MARGIN COMMENTS ON THE DENSITY FUNCTIONAL OF THE OPEN EXCLUSION PROCESS

[1] Beside "a lattice gas between two reservoirs"
Conventions. N sites in a row hold at most one particle each. A particle hops to each empty neighbour at rate 1. At site 1 particles enter at rate ρ_a and leave at rate 1−ρ_a; at site N the rates are ρ_b and 1−ρ_b. Let 0 < ρ_b < ρ_a < 1, Δ = ρ_a−ρ_b and x = i/N. The model system is a pore through a dielectric film with CH₄ on both sides, and a site is a place for one molecule.

[2] Beside "the probability of a profile"
The claim is Prob[ρ] ≍ exp(−N V[ρ]) in the steady state, where ≍ means equality of logarithms to leading order in N, and

V[ρ] = ∫₀¹ { ρ ln(ρ/F) + (1−ρ) ln((1−ρ)/(1−F)) + ln(F′/(ρ_b−ρ_a)) } dx,   (A)
ρ = F + F(1−F) F″/F′²,  F(0) = ρ_a,  F(1) = ρ_b,  F′ < 0.   (B)

V is non-local because F at one point depends on ρ everywhere.

[3] Beside "F is the monotone solution"
Why one solution? Vary F in (A) at fixed ρ:

(F−ρ)/(F(1−F)) + F″/F′² = 0,

which is (B). Now put F = 1/(1+e^φ), with φ increasing. The F-dependent part of the integrand becomes

ρφ − ln(1+e^φ) + ln φ′,

which is strictly concave in φ at fixed end values. Hence a solution of (B) is unique, and it maximises (A) over F.

FIRST ROUTE: THE CHEAPEST PATH

[4] Beside "the action of a fluctuation"
Macroscopic fluctuation theory is the premise here. With time in units of N² and χ = ρ(1−ρ), a history with ∂ₜρ = −∂ₓj has probability ≍ exp(−N𝒜), where

𝒜 = ∫dt ∫₀¹dx (j+∂ₓρ)²/(4χ),

and the ends stay at ρ_a and ρ_b. V[ρ] is the least 𝒜 over histories that leave the steady profile ρ̄ = ρ_a − Δx at t = −∞ and reach ρ at t = 0.

[5] Beside "V obeys a Hamilton–Jacobi equation"
Let g = δV/δρ, with g = 0 at both ends. Completing the square gives

(j+∂ₓρ)²/(4χ) = (j+∂ₓρ−2χ∂ₓg)²/(4χ) + j∂ₓg + ∂ₓρ ∂ₓg − χ(∂ₓg)².

Integrated over x, the term j∂ₓg equals ∫g ∂ₜρ dx = dV/dt. If

∫₀¹ { χ(∂ₓg)² − ∂ₓρ ∂ₓg } dx = 0,   (C)

then 𝒜 ≥ V[ρ] − V[ρ̄], with equality for j = −∂ₓρ + 2χ∂ₓg.

[6] Beside "one tries the substitution"
Define F through g = ln(ρ/(1−ρ)) − ln(F/(1−F)). Since g vanishes at the ends, F takes the reservoir values there. Write f = F(1−F) and δ = ρ−F. Then χ∂ₓg = ∂ₓρ − χF′/f, and the integrand of (C) becomes

−ρ′F′/f + χF′²/f².

Use ρ′ = F′+δ′ and integrate −δ′F′/f by parts; δ = 0 at the ends removes the boundary term. Insert χ = f + δ(1−2F) − δ². The terms with F′²/f cancel, and so do those with 1−2F, leaving

∫₀¹ (δ/f²) { f F″ − δ F′² } dx = 0.

It suffices that the integrand vanishes. The factor δ = 0 gives g = 0, the relaxation without noise. The other factor gives δ = fF″/F′², which is (B).

[7] Beside "integrating g yields V"
Is this g a functional derivative? Differentiate (A) with respect to ρ. The change of F contributes nothing, because (B) makes (A) stationary in F, and the explicit part is g. The constant follows from ρ = ρ̄, where F = ρ̄ and V = 0.

[8] Beside "the optimal path is found by time reversal"
Equality in [5] requires a path that really starts from ρ̄. Put s = −t. The condition on j becomes

∂ₛρ = ρ″ − 2(χF′/f)′.   (D)

Let F obey ∂ₛF = F″ with fixed ends, and take ρ from (B). With k = F″/F′, both sides of (D) equal

F″ + (1−2F)k² + f (F‴/F′²)′.

On the left this uses ∂ₛf = (1−2F)F″. On the right it uses

ρ′ − 2χF′/f = −F′ − (1−2F)k + fF‴/F′²

and k′ + k² = F‴/F′. So (D) holds.

The fixed ends give F″ = 0 there. Thus F′ obeys the heat equation with zero slope at the ends and stays negative. The constants 0 and 1 both solve (D), so comparison keeps ρ between them. As s → ∞, F tends to ρ̄, and with it ρ. Read backwards, this path climbs from ρ̄ to ρ at cost V[ρ], and [5] shows that no path is cheaper. This proves (A) with (B).

SECOND ROUTE: THE STATIONARY WEIGHTS

[9] Beside "the weights are matrix products"
Give a configuration the weight ⟨W|X₁…X_N|V⟩, with Xᵢ = D on an occupied site and Xᵢ = E on an empty one. Require

DE − ED = D + E,
⟨W|(ρ_a E − (1−ρ_a)D) = ⟨W|,
((1−ρ_b)D − ρ_b E)|V⟩ = |V⟩.

Why is this stationary? Let D̂ = −1 and Ê = 1. The net gain from exchange across bond (i,i+1) is X̂ᵢXᵢ₊₁ − XᵢX̂ᵢ₊₁: for the pair 10 it is ED−DE = −(D+E), for 01 it is D+E, and for equal pairs it is 0. The sum over bonds telescopes to X̂₁ − X̂_N, which the two boundary conditions cancel.

[10] Beside "a representation exists"
Here is one that can be integrated. With A = D+E the algebra is DA − AD = A. Let the operators act on functions of y > 0:

A = y,  D = y d/dy,  |V⟩ = y e^{ρ_b y},  ⟨W|q⟩ = ∫₀^∞ e^{−ρ_a y} q(y) dy.

The right condition reads (D−ρ_b A)|V⟩ = |V⟩, and differentiation confirms it. The left one, ⟨W|(ρ_a A−D) = ⟨W|, follows by parts. The normalisation is

⟨W|A^N|V⟩ = (N+1)!/Δ^{N+2}.

The chain is irreducible, so its stationary weights are unique up to a factor. Their sum is positive, hence each weight is positive.

[11] Beside "the generating function"
Divide the pore into blocks of lengths ℓᵢ with nᵢ = Nℓᵢ sites and a constant field hᵢ in each. Weighting particles by e^{hᵢ} replaces A by A + uᵢD, where uᵢ = e^{hᵢ} − 1. The exponential of this operator is explicit:

exp{μ(A+uD)} q(y) = exp{y(e^{μu}−1)/u} q(y e^{μu}).

Apply it block by block, multiply and integrate over y:

Σₙ Πᵢ (μᵢ^{nᵢ}/nᵢ!) ⟨W|Πᵢ(A+uᵢD)^{nᵢ}|V⟩ = Φ/(ρ_a − S − ρ_bΦ)².   (E)

Here Φ = exp(Σμᵢuᵢ) and S = Σᵢ exp(Σ_{j<i} μⱼuⱼ)(e^{μᵢuᵢ}−1)/uᵢ.

[12] Beside "where F comes from"
All coefficients in (E) are positive, so each is at most the right side divided by Πμᵢ^{nᵢ}. To leading exponential order the best bound lies on the singular surface S + ρ_bΦ = ρ_a. Set m = μᵢ/ℓᵢ within block i and solve

F′ = −m(1+uF),  F(0) = ρ_a.

The solution meets F(1) = ρ_b precisely on that surface. Stirling's formula for the nᵢ! and the normalisation in [10] then give the generating function ψ[h] = lim (1/N) ln⟨exp Σhη⟩, with η = 0 or 1 the occupation of a site:

ψ[h] = inf_F ∫₀¹ { ln(1+(e^h−1)F) − ln(F′/(ρ_b−ρ_a)) } dx.   (F)

Letting m vary inside a block changes nothing: the surface depends on the block integral of m alone, and concavity of ln m favours a constant m.

[13] Beside "a Legendre transform gives V"
With F = 1/(1+e^φ), the integrand of (F) is ln(e^h+e^φ) + ln(1+e^φ) − φ − ln φ′ up to a constant. It is strictly convex in φ at fixed ends, so the minimiser is unique and ψ is differentiable. The Gärtner–Ellis theorem gives V[ρ] = sup_h{∫hρ dx − ψ[h]}. The minus sign turns the infimum in (F) into a supremum, and two suprema may be exchanged. At each x the one over h is reached at

ρ = e^h F/(1+(e^h−1)F),

and leaves ρ ln(ρ/F) + (1−ρ)ln((1−ρ)/(1−F)). What remains is the supremum of (A) over F, and by [3] its stationarity condition is (B).

CONSEQUENCES

[14] Beside "the quadratic part gives the correlations"
Let ρ = ρ̄ + r and F = ρ̄ + v with small r and v. To first order (B) gives r − v = χ̄v″/Δ², where χ̄ = ρ̄(1−ρ̄), and g = (r−v)/χ̄ = v″/Δ². Inverting the second derivative with v = 0 at the ends,

r(x) = χ̄(x)g(x) − Δ² ∫₀¹ G(x,y)g(y)dy,  G = x(1−y) for x < y, symmetric.

The kernel that turns g into r inverts the second derivative of V, so it is N times the covariance. For x < y the covariance is therefore −Δ²x(1−y)/N.

[15] Beside "the empty pore"
For ρ = 0, (B) makes ln(1−F) linear in x. With μ* = ln((1−ρ_b)/(1−ρ_a)),

V[0] = ln(μ*/Δ).

Formula (E) with one block and u = −1 also supplies the prefactor. Its double pole at μ* gives

P(empty) ≃ (Δ/μ*)^{N+2}/((1−ρ_a)(1−ρ_b)),

and the poles at μ*+2πik, with k a nonzero integer, add terms smaller by |μ*/(μ*+2πik)|^{N+2}.

Take CH₄ at 6 atm and 0.5 atm, an assumed Langmuir filling ρ = Kp/(1+Kp) with assumed K = 0.5 atm⁻¹, and an assumed N = 50. Then ρ_a = 0.750, ρ_b = 0.200, V[0] = 0.749 and P(empty) = 6.09 × 10⁻¹⁷. Independent sites with the same mean profile would give the exponent −∫ln(1−ρ̄)dx = 0.694. This is (A) at F = ρ̄, so by [3] it cannot exceed V[0]: the correlations make the empty pore rarer.

The exponent of the empty pore per site is plotted against the CH₄ pressure at the ρ_a end, for the exclusion process and for independent sites with the same mean profile; the pressure at the other end stays at 0.5 atm and K at 0.5 atm⁻¹. The two curves nearly coincide when the pressures are almost equal, and they separate as the pressure difference grows.

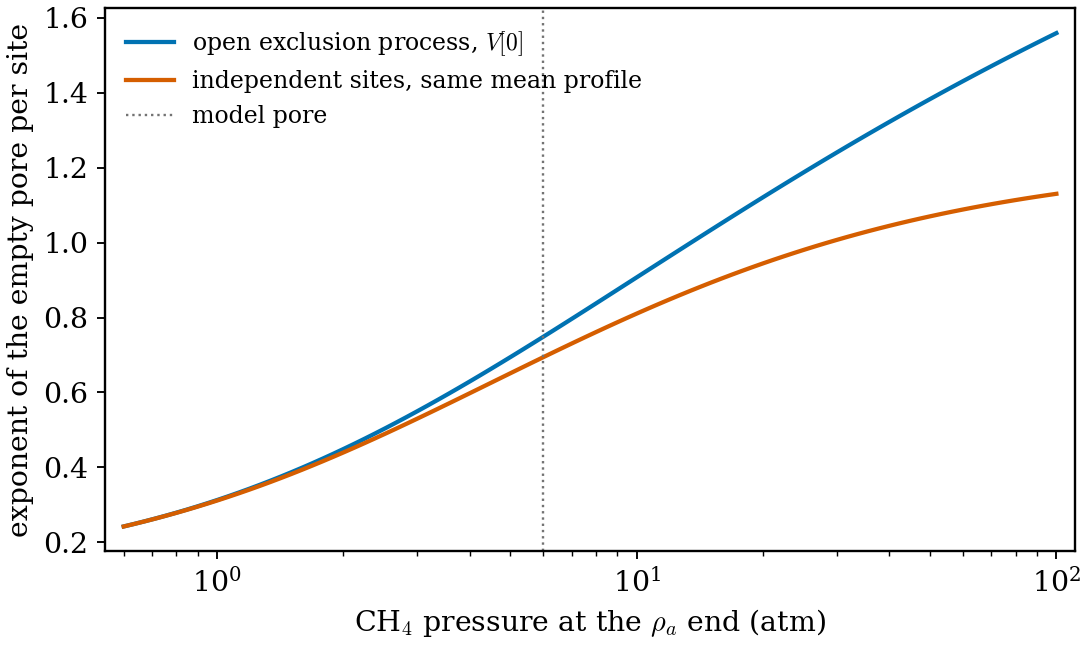

[16] Beside "almost empty"
Let at most a fraction θ of the sites be filled, with θ below the mean (ρ_a+ρ_b)/2. A constant field h suffices, and (F) reduces to

ψ(h) = −ln{ ln[(1+uρ_a)/(1+uρ_b)]/(uΔ) },  u = e^h − 1.

The exponent is I(θ) = hθ − ψ(h), with h fixed by dψ/dh = θ. For θ = 0.1 the model pore has I = 0.396 and the exponential factor e^{−NI} = 2.48 × 10⁻⁹.

WHAT EACH ROUTE ASSUMES

[17] First route
It takes the action in [4] as given, with unit diffusivity, noise strength 2ρ(1−ρ) and end densities that do not fluctuate. The profile must be smooth, lie strictly between 0 and 1, match the reservoirs at its ends and possess a smooth F that varies differentiably with ρ. The weights of single configurations are not used.

[18] Second route
It takes the hopping rules and boundary rates of [1] as given. It assumes that the upper bound in [12] is attained to leading exponential order, that the infimum in (F) is reached, and that block-constant fields suffice to resolve the profile. No action for histories is used, and ρ need not match the reservoirs at the ends.